# Appendix: Fano line of a ring-loaded Mach-Zehnder interferometer

## Result and conventions

A lossless all-pass ring sits in one arm of a balanced Mach-Zehnder interferometer. The power transmission to the cross output is

$$
T(\epsilon)=\cos^2\frac h2\;\frac{(\epsilon+q)^2}{1+\epsilon^2},\qquad q=\tan\frac h2,\qquad \epsilon=\frac{2(\omega-\omega_0)}{\kappa}.
$$

Here $\omega_0$ is the resonance frequency of the ring and $\kappa$ is the rate at which its stored energy decays into the waveguide. The detuning $\epsilon$ is counted in half linewidths, the linewidth being $\kappa$ in angular frequency and $\Delta\nu=\kappa/2\pi$ in frequency.

Fields vary as $e^{-i\omega t}$, so a delay adds a positive phase. The bias $h$ is the phase of the ring arm minus that of the reference arm, with the ring's own response left out. "Balanced" means that the arms have equal delay apart from the ring, so that $h$ is constant over the line. The formula with $q$ requires $\cos(h/2)\neq0$.

Both couplers of the interferometer are lossless and split the power equally. Their matrix is

$$
C=\frac1{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}.
$$

Light enters port 1, which continues into the ring arm. If the ring transmits the amplitude $t$, the cross output has the amplitude

$$
u=\left[C\begin{pmatrix}t\,e^{ih}&0\\0&1\end{pmatrix}C\right]_{21}=\frac i2\left(1+t\,e^{ih}\right),
\qquad T=|u|^2=\frac14\left|1+t\,e^{ih}\right|^2 .
$$

The two routes below obtain $t$ from different models of the ring. The first then adds a direct and a resonant amplitude; the second adds phases.

## Route A: energy balance of one mode

Let $|A|^2$ be the energy stored in the ring mode, and let $|s_{\rm in}|^2$ and $|s_{\rm out}|^2$ be the powers in the waveguide before and after the ring. A linear mode with a direct path past it obeys

$$
\frac{dA}{dt}=-\left(i\omega_0+\frac\kappa2\right)A+k\,s_{\rm in},\qquad
s_{\rm out}=s_{\rm in}+d\,A .
$$

The phase reference of the outgoing wave is chosen so that the direct amplitude is 1. Since no energy is lost,

$$
\frac{d|A|^2}{dt}=|s_{\rm in}|^2-|s_{\rm out}|^2 .
$$

Inserting the two mode equations gives

$$
-\kappa|A|^2+2\,{\rm Re}(A^*k\,s_{\rm in})
=-|d|^2|A|^2-2\,{\rm Re}(A^*d^*s_{\rm in}).
$$

This must hold for every $A$ and every $s_{\rm in}$. Setting $s_{\rm in}=0$ yields $|d|^2=\kappa$. The remaining terms then require $k=-d^*$, hence $dk=-\kappa$.

For steady excitation at frequency $\omega$, the time derivative becomes $-i\omega A$, and

$$
A=\frac{k\,s_{\rm in}}{\kappa/2-i(\omega-\omega_0)} .
$$

The stored energy is therefore proportional to $1/(1+\epsilon^2)$. It falls to half its peak at $\epsilon=\pm1$, which confirms $\kappa$ as the full width at half maximum. The ring transmission is

$$
t=\frac{s_{\rm out}}{s_{\rm in}}=1-\frac{\kappa}{\kappa/2-i(\omega-\omega_0)}
=1-\frac{2}{1-i\epsilon}.
$$

In the interferometer this becomes a sum of a direct amplitude, independent of detuning, and a resonant one:

$$
\frac{1+t\,e^{ih}}2=\frac{1+e^{ih}}2-\frac{e^{ih}}{1-i\epsilon}
=e^{ih/2}\left[\cos\frac h2-\frac{e^{ih/2}}{1-i\epsilon}\right].
$$

Bring the bracket to a common denominator and write $e^{ih/2}=\cos(h/2)+i\sin(h/2)$. The two terms $\cos(h/2)$ without $\epsilon$ cancel, leaving

$$
\frac{1+t\,e^{ih}}2=-i\,e^{ih/2}\,\frac{\epsilon\cos(h/2)+\sin(h/2)}{1-i\epsilon}.
$$

The squared modulus is

$$
T=\frac{\left[\epsilon\cos(h/2)+\sin(h/2)\right]^2}{1+\epsilon^2}.
$$

Taking $\cos(h/2)$ out of the square gives the stated result. At $h=\pi$, where $q$ does not exist, the last formula remains valid and gives the Lorentzian $1/(1+\epsilon^2)$.

The power transmission $T$ to the cross output is plotted against the detuning $\epsilon$ for the fixed biases $h=0$, $\pi/2$ and $\pi$. The symmetric dip at $h=0$ becomes an asymmetric line at $h=\pi/2$, with its zero below resonance and its maximum above, and a symmetric peak at $h=\pi$.

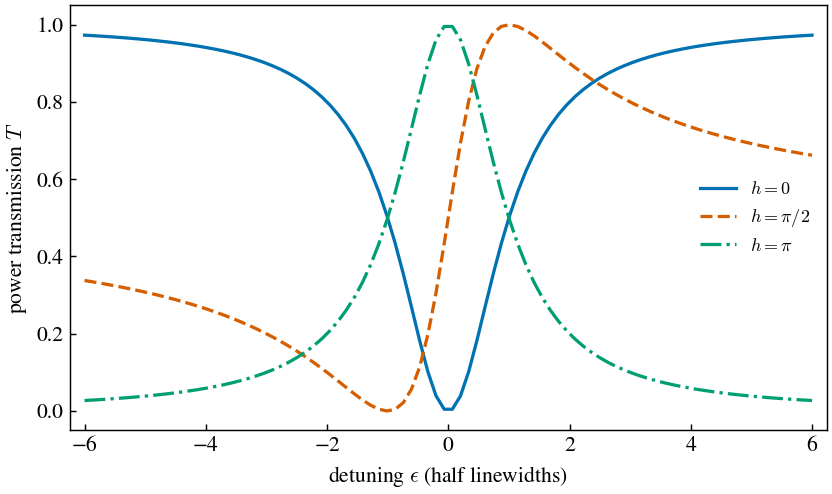

## Route B: sum over round trips and addition of phases

Now the ring is a closed waveguide that meets the bus waveguide at a lossless point coupler. The coupler passes the amplitude $r$ straight on and transfers $i\sqrt{1-r^2}$ across, with $0<r<1$. One round trip adds the phase $\varphi$, with $\varphi=0$ at resonance.

Light that leaves the ring after $n+1$ round trips has crossed the coupler twice and stayed in the ring $n$ times at the coupler. The sum over all paths is

$$
t=r-(1-r^2)\,e^{i\varphi}\sum_{n=0}^{\infty}\left(r\,e^{i\varphi}\right)^n
=\frac{r-e^{i\varphi}}{1-r\,e^{i\varphi}} .
$$

The geometric series converges because $r<1$. Take a factor $e^{i\varphi/2}$ out of numerator and denominator:

$$
t=-\frac{(1-r)\cos(\varphi/2)+i(1+r)\sin(\varphi/2)}{(1-r)\cos(\varphi/2)-i(1+r)\sin(\varphi/2)} .
$$

The numerator and denominator of the fraction are complex conjugates. Hence, for $|\varphi|<\pi$,

$$
t=-e^{2i\psi},\qquad \tan\psi=\mathcal E,\qquad
\mathcal E=\frac{1+r}{1-r}\tan\frac\varphi2,\qquad |\psi|<\frac\pi2 .
$$

The ring changes only the phase, and the interferometer turns this phase into power:

$$
T=\frac14\left|1-e^{i(2\psi+h)}\right|^2=\sin^2\left(\psi+\frac h2\right).
$$

The addition theorem gives $\sin(\psi+h/2)=\cos\psi\,\cos(h/2)\,(\tan\psi+q)$. With $\cos^2\psi=1/(1+\mathcal E^2)$,

$$
T=\cos^2\frac h2\;\frac{(\mathcal E+q)^2}{1+\mathcal E^2}.
$$

This has the Fano form for any $r$ between 0 and 1, in the variable $\mathcal E$. It remains to connect $\mathcal E$ with the detuning.

Let $\tau$ be the round-trip time, constant over the line, so that $\varphi=(\omega-\omega_0)\tau$. Without input, the circulating energy is multiplied by $r^2$ in each round trip. The decay rate $\kappa$ therefore satisfies $r^2=e^{-\kappa\tau}$, and $(1+r)/(1-r)=\coth(\kappa\tau/4)$. It follows that

$$
\mathcal E=\frac{\tan[(\omega-\omega_0)\tau/2]}{\tanh(\kappa\tau/4)}
\;\longrightarrow\;\frac{2(\omega-\omega_0)}{\kappa}=\epsilon
\qquad(\tau\to0\ \text{at fixed}\ \kappa\ \text{and}\ \omega-\omega_0).
$$

In this limit the stated result follows.

## What each route assumes

Both routes assume linear, steady propagation, a lossless ring, equal-splitting lossless couplers and a bias that is constant over the line. Their models of the ring differ.

| | Route A | Route B |
|---|---|---|
| Ring | one mode with one decay channel | closed path with one direction of circulation |
| Coupling | constant rate $\kappa$ | point coupler with constant $r$ |
| Source of $t$ | energy balance | interference of all round trips |
| Frequency dependence | first-order mode equation | constant round-trip time $\tau$ |
| Step to $\epsilon$ | contained in the mode equation | limit of small $\kappa\tau$ and $(\omega-\omega_0)\tau$ |

Route A needs no ring geometry. Route B needs no isolated mode to reach the Fano form in $\mathcal E$; it uses the narrow-line limit when $\mathcal E$ is replaced by $\epsilon$.

## A silicon ring at quadrature bias

Consider a silicon ring with a linewidth $\Delta\nu=$ 10 GHz, treated as lossless, and a bias $h=\pi/2$. Then $q=1$ and

$$
T=\frac12+\frac{\epsilon}{1+\epsilon^2}.
$$

The zero lies at $\epsilon=-q$, which is a frequency detuning of −5 GHz. To locate the maximum, subtract the general result from 1:

$$
1-T=\frac{\left[\cos(h/2)-\epsilon\sin(h/2)\right]^2}{1+\epsilon^2}.
$$

For $0<h<\pi$, full transmission thus occurs at $\epsilon=1/q$, here at 5 GHz. The distance between zero and maximum is $q+1/q=2/\sin h$ half linewidths. It is smallest at $h=\pi/2$, where it equals one linewidth.

Differentiating the general result at resonance gives $dT/d\epsilon=\sin h$. For this ring the slope is 0.200 per GHz.

To compare the two ring models at finite $\tau$, take an assumed free spectral range $1/\tau=$ 500 GHz. The corresponding coupler amplitude is $r=e^{-\kappa\tau/2}=$ 0.9391. The table lists $T$ from Route A, with $\epsilon$, and from Route B before its limit, with $\mathcal E$.

| $\epsilon$ | Detuning (GHz) | $T$ with $\epsilon$ | $T$ with $\mathcal E$ |
|---:|---:|---:|---:|
| −3 | -15.0 | 0.2000 | 0.2008 |
| −1 | -5.0 | 0 | 0 |
| 0 | 0 | 0.5000 | 0.5000 |
| 1 | 5.0 | 1.0000 | 1.0000 |
| 3 | 15.0 | 0.8000 | 0.7992 |

In Route B the zero satisfies $\mathcal E=-q$, so its frequency detuning is

$$
\nu_{\rm zero}-\nu_0=-\frac{1}{\pi\tau}\arctan\left[q\tanh\frac{\kappa\tau}4\right].
$$

For the assumed free spectral range it lies 3.29 MHz closer to resonance than the zero of Route A. This shift belongs to the model ring and vanishes in the limit $\tau\to0$ at fixed $\kappa$.